Gradient, Laplacian and kinetic estimators of a Slater–Jastrow function

I use Hartree atomic units, with lengths in bohr and energies in hartree. N electrons with fixed spin labels occupy a periodic cubic cell of side L. My trial function is

Ψ = D exp(J),  D = D↑ D↓,  J = −Σ_(i<j) u(r_i − r_j).

Each spin determinant D_σ belongs to a matrix with entries A_ij = φ_j(r_i), so rows label the electrons of that spin and columns label orbitals. I take the orbitals and the even pair function u to be real, smooth and periodic, and the nodal set Ψ = 0 to have zero volume. Pointwise formulas refer to configurations off this set. The operator ∇_i acts on r_i. The variational Monte Carlo (VMC) mean of a quantity X is

⟨X⟩ = ∫ Ψ² X dR / ∫ Ψ² dR,

where dR covers the cell once for each electron.

Problem 1. Express ∇_i D/D and ∇_i² D/D through the orbitals and the inverse of A.

Solution. The determinant of the other spin cancels from both ratios, so I work with the matrix that contains electron i. Expansion along row i gives D_σ = Σ_j φ_j(r_i) C_ij. The cofactors C_ij do not contain r_i, and Cramer's rule gives C_ij = D_σ (A⁻¹)_ji. Moving electron i to r′ with the others fixed therefore changes D to D′, where

D′/D = Σ_j φ_j(r′) (A⁻¹)_ji.  (1)

Here A⁻¹ belongs to the configuration before the move. I differentiate with respect to r′ and set r′ = r_i:

v_i ≡ ∇_i D/D = Σ_j ∇φ_j(r_i) (A⁻¹)_ji,  (2)

ℓ_i ≡ ∇_i² D/D = Σ_j ∇²φ_j(r_i) (A⁻¹)_ji.  (3)

Each ratio is a row of orbital derivatives multiplied by column i of the inverse.

Problem 2. Include the Jastrow factor and find the gradient and Laplacian of Ψ and of ln|Ψ|.

Solution. Because u is even, every pair containing electron i can be written with r_i first:

∇_i J = −Σ_(j≠i) ∇u(r_i − r_j),  ∇_i² J = −Σ_(j≠i) ∇²u(r_i − r_j).

From ln|Ψ| = ln|D| + J I obtain the gradient

∇_i Ψ/Ψ = ∇_i ln|Ψ| = v_i + ∇_i J.  (4)

The quotient rule gives ∇_i·v_i = ℓ_i − |v_i|², so the divergence of (4) is

∇_i² ln|Ψ| = ℓ_i − |v_i|² + ∇_i² J.  (5)

The same rule applied to ∇_i Ψ/Ψ gives

∇_i² Ψ/Ψ = ∇_i² ln|Ψ| + |∇_i ln|Ψ||².  (6)

When I insert (4) and (5), the two terms in |v_i|² cancel and leave

∇_i² Ψ/Ψ = ℓ_i + 2 v_i·∇_i J + ∇_i² J + |∇_i J|².  (7)

Problem 3. The local kinetic energy of electron i is K_i = −(1/2) ∇_i² Ψ/Ψ. Write it in terms of

T_i = −(1/4) ∇_i² ln|Ψ|  and  F_i = ∇_i ln|Ψ| / √2.

Solution. The two terms on the right of (6) are −4T_i and 2|F_i|². Multiplying by −1/2, I find

K_i = 2T_i − |F_i|².  (8)

Equations (4) and (5) give the working forms

T_i = −(1/4)(ℓ_i − |v_i|² + ∇_i² J),  |F_i|² = (1/2)|v_i + ∇_i J|².  (9)

I denote the totals by K = Σ_i K_i, T = Σ_i T_i and F² = Σ_i |F_i|², so that K = 2T − F².

The premise of a real Ψ entered in (4). A single complex plane wave with wave vector k ≠ 0 shows why I need it: its modulus is constant, so T = F² = 0, while K = k²/2.

Problem 4. Prove that K, T and F² have the same VMC mean.

Solution. I first multiply each estimator by the weight:

Ψ² K_i = −(1/2) Ψ ∇_i² Ψ,

Ψ² T_i = (1/4)(|∇_i Ψ|² − Ψ ∇_i² Ψ),

Ψ² |F_i|² = (1/2)|∇_i Ψ|².

The right sides are smooth across the nodes, so all three means exist and I can integrate over the whole cell. Subtracting the second line from the third gives

Ψ² (|F_i|² − T_i) = (1/4)(|∇_i Ψ|² + Ψ ∇_i² Ψ) = (1/8) ∇_i²(Ψ²).

By the divergence theorem, the integral over r_i is a flux through the cell faces, and periodicity cancels the contributions of opposite faces. Hence ⟨T_i⟩ = ⟨|F_i|²⟩, and (8) gives ⟨K_i⟩ the same value. Summing over electrons,

⟨K⟩ = ⟨T⟩ = ⟨F²⟩.  (10)

The proof extends to a pair function with a cusp, u = u(0) + γ|r| + … near r = 0. There ∇_i Ψ stays bounded, and ∇_i² Ψ grows no faster than 1/|r|, which is integrable. The flux through a sphere of radius ε around the coalescence point vanishes at least as fast as ε², so (10) survives.

Problem 5. For smooth Ψ, decide which of the three estimators have finite variance. Suppose that Ψ has a regular nodal point, meaning one where its gradient does not vanish.

Solution. The weighted square Ψ²K² = (1/4)(Σ_i ∇_i² Ψ)² is bounded on the cell, so K has finite variance.

Near the regular point I use the signed distance s from the nodal surface in the 3N-dimensional configuration space. Then Ψ = g s + O(s²), with g ≠ 0, and Σ_i |∇_i Ψ|² = g² + O(s). The Laplacian of Ψ is bounded, so K = O(1/s). With T = (K + F²)/2 this gives

F² = 1/(2s²) + O(1/s),  T = 1/(4s²) + O(1/s).

The weight behaves as g²s², so the second moments of T and F² both contain ∫ ds/s², which diverges at s = 0. These two estimators have finite means and infinite variances.

Problem 6. Check (10) in closed form for two electrons of equal spin, with orbitals cos Gx and sin Gx, where G = 2π/L, and with u = b cos Gx, where b > 0.

Solution. With θ = G(x₂ − x₁), the trial function is Ψ = sin θ exp(−b cos θ). The first θ derivative of ln|Ψ| is cot θ + b sin θ, and the second is −1/sin²θ + b cos θ. The two electrons contribute equally, so

T = (G²/2)(1/sin²θ − b cos θ),

F² = G² (cot θ + b sin θ)²,

K = G² (1 − 3b cos θ − b² sin²θ).

The weight is sin²θ exp(−z cos θ), with z = 2b. I use Poisson's integral for the modified Bessel functions I_n(z). The averages over one period of exp(−z cos θ) multiplied by 1, sin²θ, sin²θ cos θ and sin⁴θ are I₀, I₁/z, −I₂/z and 3I₂/z², respectively. Setting q = I₂/I₁ and using the recurrence I₀ = I₂ + 2I₁/z, I get

⟨1/sin²θ⟩ = 2 + 2bq,  ⟨cos θ⟩ = −q,  ⟨sin²θ⟩ = 3q/(2b).

The three means are then

⟨T⟩/G² = (2 + 2bq + bq)/2,

⟨F²⟩/G² = (1 + 2bq) − 2bq + 3bq/2,

⟨K⟩/G² = 1 + 3bq − 3bq/2.

Each equals 1 + 3bq/2. For an assumed model amplitude b = 0.5, this common value is 1.1801.

The local value of each estimator, in units of G², is plotted against θ/π for b = 0.5, with the common mean as a horizontal line. K stays bounded, while T and F² diverge toward the nodes at θ = 0 and θ = π, which makes their variances infinite. Because K = 2T − F², the curve for T lies midway between the other two, and all three cross at the same points.

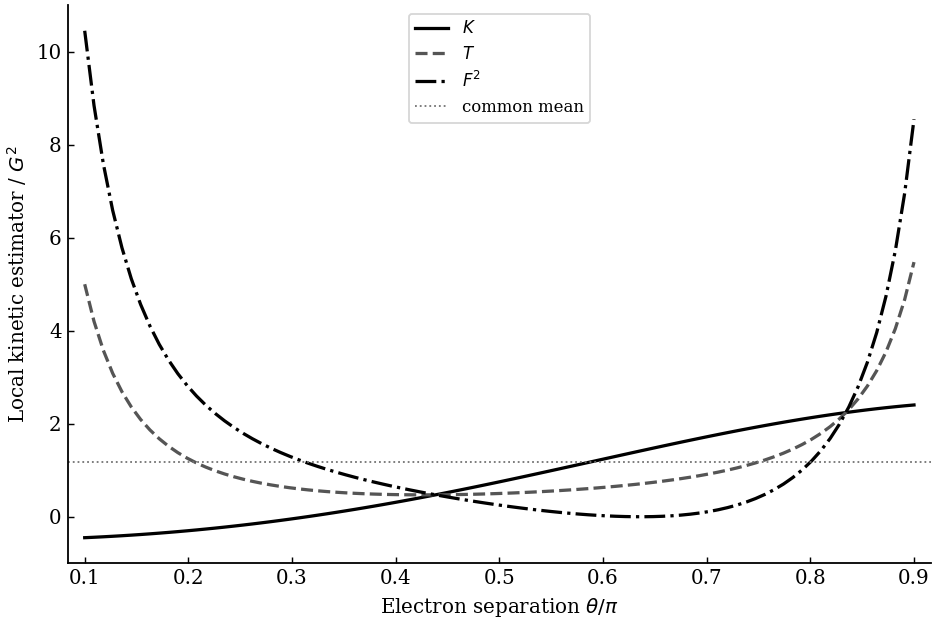

Problem 7. Find the common mean for an unpolarized electron gas of N = 14 electrons at r_s = 1, described by plane-wave determinants, first without and then with a Jastrow factor.

Solution. The density parameter is defined by L³ = (4π/3) N r_s³. It gives L = 3.8851 bohr and G = 2π/L = 1.6172 bohr⁻¹. Each spin fills the closed shell of seven wave vectors: zero, and ±G along each axis.

Replacing each pair of opposite waves by a cosine and a sine multiplies the determinant by a constant, which cancels from every ratio above. I can therefore use the real orbitals

1, cos Gx, sin Gx, cos Gy, sin Gy, cos Gz, sin Gz.

Each obeys ∇²φ_j = −k_j² φ_j. Since Σ_i (A⁻¹)_ji A_ij = 1 for each j, summing (3) over the electrons of one spin gives −Σ_j k_j² = −6G². Both spins together give Σ_i ℓ_i = −12G². For J = 0 the local kinetic energy is thus the constant

K₀ = 6G²,  K₀/N = 1.1209 hartree.

Its variance is zero. The other two estimators are F² = (1/2) Σ_i |v_i|² and T = (K₀ + F²)/2, and by (10) both have mean K₀.

With a Jastrow factor, (7) gives

K = K₀ − Σ_i [v_i·∇_i J + (1/2) ∇_i² J + (1/2)|∇_i J|²].  (11)

To average this I use (4) to write

∇_i·(Ψ² ∇_i J) = Ψ² [2 v_i·∇_i J + 2|∇_i J|² + ∇_i² J].

The left side integrates to zero over the periodic cell. The first two terms in the bracket of (11) therefore have the combined mean −⟨|∇_i J|²⟩, and

⟨K⟩ = ⟨T⟩ = ⟨F²⟩ = K₀ + (1/2) Σ_i ⟨|∇_i J|²⟩.  (12)

Any nonconstant J raises the kinetic energy of this gas above K₀.

Problem 8. For the same gas, take the model pair function

u(r) = a (cos Gx + cos Gy + cos Gz),

with an assumed amplitude a = 0.05. Place electron n at G r_n = n² (0.8, 1.3, 2.3), each component taken modulo 2π, with the first seven electrons spin up and the rest spin down. Evaluate the three estimators at this configuration, and decide which have finite variance.

Solution. I invert the two 7 × 7 matrices and obtain each v_i from (2). With α running over the three Cartesian components, the Jastrow derivatives are

(∇_i J)_α = aG Σ_(j≠i) sin G(r_iα − r_jα),

∇_i² J = aG² Σ_(j≠i) Σ_α cos G(r_iα − r_jα).

The five sums needed in (7) and (9), in bohr⁻², are

Σ_i ℓ_i = -31.386,

Σ_i |v_i|² = 1761.540,

Σ_i v_i·∇_i J = -0.730,

Σ_i |∇_i J|² = 1.535,

Σ_i ∇_i² J = -1.456.

They give the following local values for the model, in hartree per electron.

Without the Jastrow factor: K/N = 1.121, T/N = 32.017, F²/N = 62.912.

With the Jastrow factor: K/N = 1.170, T/N = 32.043, F²/N = 62.915.

Both sets satisfy K = 2T − F². To check the derivatives without the inverse matrix, I displace electron 1 by ±δ along each axis, with Gδ = 0.001, and recompute Ψ. Central second differences give K₁ = 2.231 hartree, and (7) gives 2.231 hartree.

For the variances I need a regular nodal point. Moving electron 1 onto electron 2 makes two rows of A equal, so Ψ vanishes. By (1), the gradient of D′/D at that point is Σ_j ∇φ_j(r₂) (A⁻¹)_j1, whose length is 4.68 bohr⁻¹. This is nonzero and exp(J) is positive, so the point is regular and Problem 5 applies. For the plane-wave gas at r_s = 1, with or without this Jastrow factor, K, T and F² share the mean (12); K has finite variance, while T and F² have infinite variance.